# Pumping heat through two levels and through an oscillator

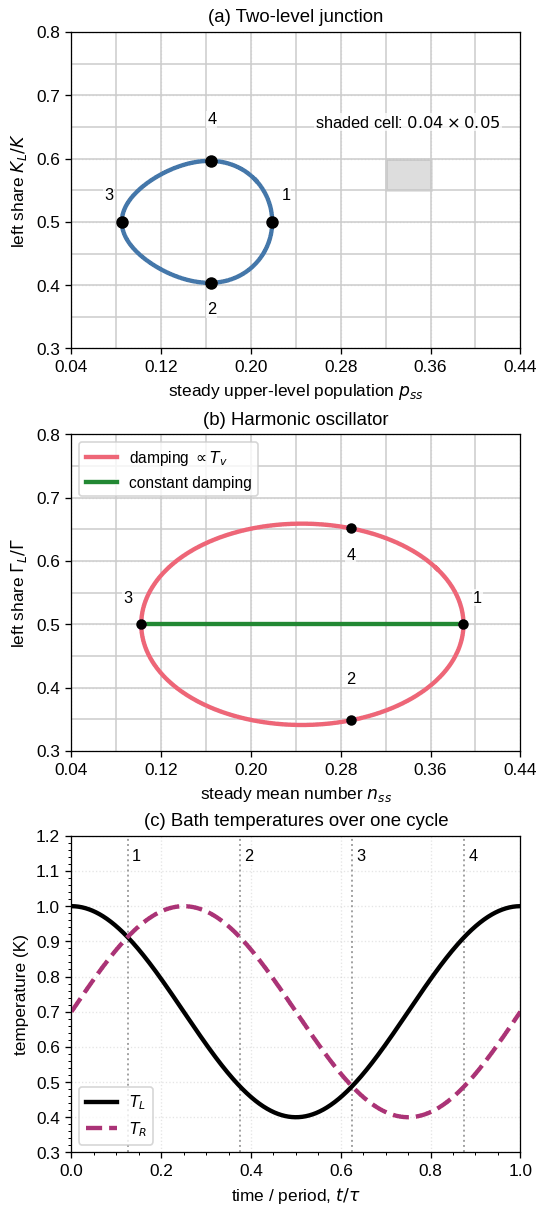

A harmonic oscillator and a two-level defect can store energy in quanta of the same size, here $E=0.1$ meV. Place either one between two heat baths whose temperatures follow panel (c), and let it exchange single quanta with both. In a rate-equation model with equal couplings to the two baths, the defect carries a net mean heat from left to right in each slow cycle. The ordinary oscillator carries none. Panels (a) and (b) show why, and they also give the amount.

## What carries over

In both systems, heat flows steadily from the hotter bath to the colder one. The baths swap roles during the cycle, so this part averages to zero. What remains is the heat that fills and empties the junction.

Let $p$ be the population of the defect's upper level and $f$ the left bath's share of the relaxation rate, the vertical axis in (a). When $p$ changes slowly by $dp$, the left bath supplies $E f\,dp$ of the stored energy. Over a full cycle,

$$Q=E\oint f\,dp .$$

This works like a pressure–volume diagram: the enclosed area, times $E$, is the heat delivered, and a clockwise loop counts as positive. The oscillator obeys the same rule, with its mean number of quanta in place of $p$.

Follow the blue loop from 3 through 4 to 1. The defect is filling, and the left bath provides more than half of the energy. From 1 through 2 back to 3 it empties, and the right bath takes more than half. Panel (c) shows which bath is hotter on each stretch.

## What changes

For the defect, bath $v$ contributes $\Gamma_v(1+2n_v)$ to the relaxation rate, where $\Gamma_v$ is its coupling and $n_v$ its thermal occupation at energy $E$. Warming a bath therefore raises its share.

In an oscillator, upward jumps become faster as the ladder fills. This exactly cancels the temperature dependence, and bath $v$ contributes only $\Gamma_v$. With constant $\Gamma_v$ the share can't move: the loop collapses to the green line, which has length but no area.

The horizontal extent changes too. At points 1 and 3 the baths have equal temperatures, so the oscillator's mean number is simply the thermal occupation $n$. The defect, which can hold at most one quantum, has

$$p=\frac{n}{1+2n}.$$

Read $n$ at point 1 in (b), put it into this formula, and you land on point 1 in (a). Do the same at point 3, and you'll find that the warm end has been pulled in much more strongly than the cool end. That is saturation.

## Estimating the heat

Both axes are pure numbers, so one grid cell represents

$$0.04\times0.05\times0.1\ \text{meV}=2\times10^{-4}\ \text{meV}.$$

For the blue loop, an ellipse is a good enough stand-in. Its width is about $0.220-0.085=0.135$ and its height about $0.595-0.405=0.19$, so

$$Q\approx0.1\ \text{meV}\times\frac{\pi}{4}\times0.135\times0.19\approx0.0020\ \text{meV}.$$

That is about ten cells, or one fiftieth of a quantum per cycle. Single quanta still cross in both directions; the small number is their average imbalance. Since no time appears in the area, a slow cycle made twice as long moves the same heat at half the mean power.

Now try the red loop. It belongs to an oscillator whose couplings are assumed to be proportional to the bath temperatures, $\Gamma_v\propto T_v$. The share can move again, and the oscillator pumps. Count its cells, combining the partial ones, and multiply by the value of one cell. Your answer should lie between three and four times the defect's heat.

Two things make the red loop larger. It is wider because an oscillator doesn't saturate, and taller because this damping law shifts the share further than the defect's own rates do. The green line is just as wide as the red loop, yet it pumps nothing: a large swing in stored energy moves net heat only if the share differs between filling and emptying.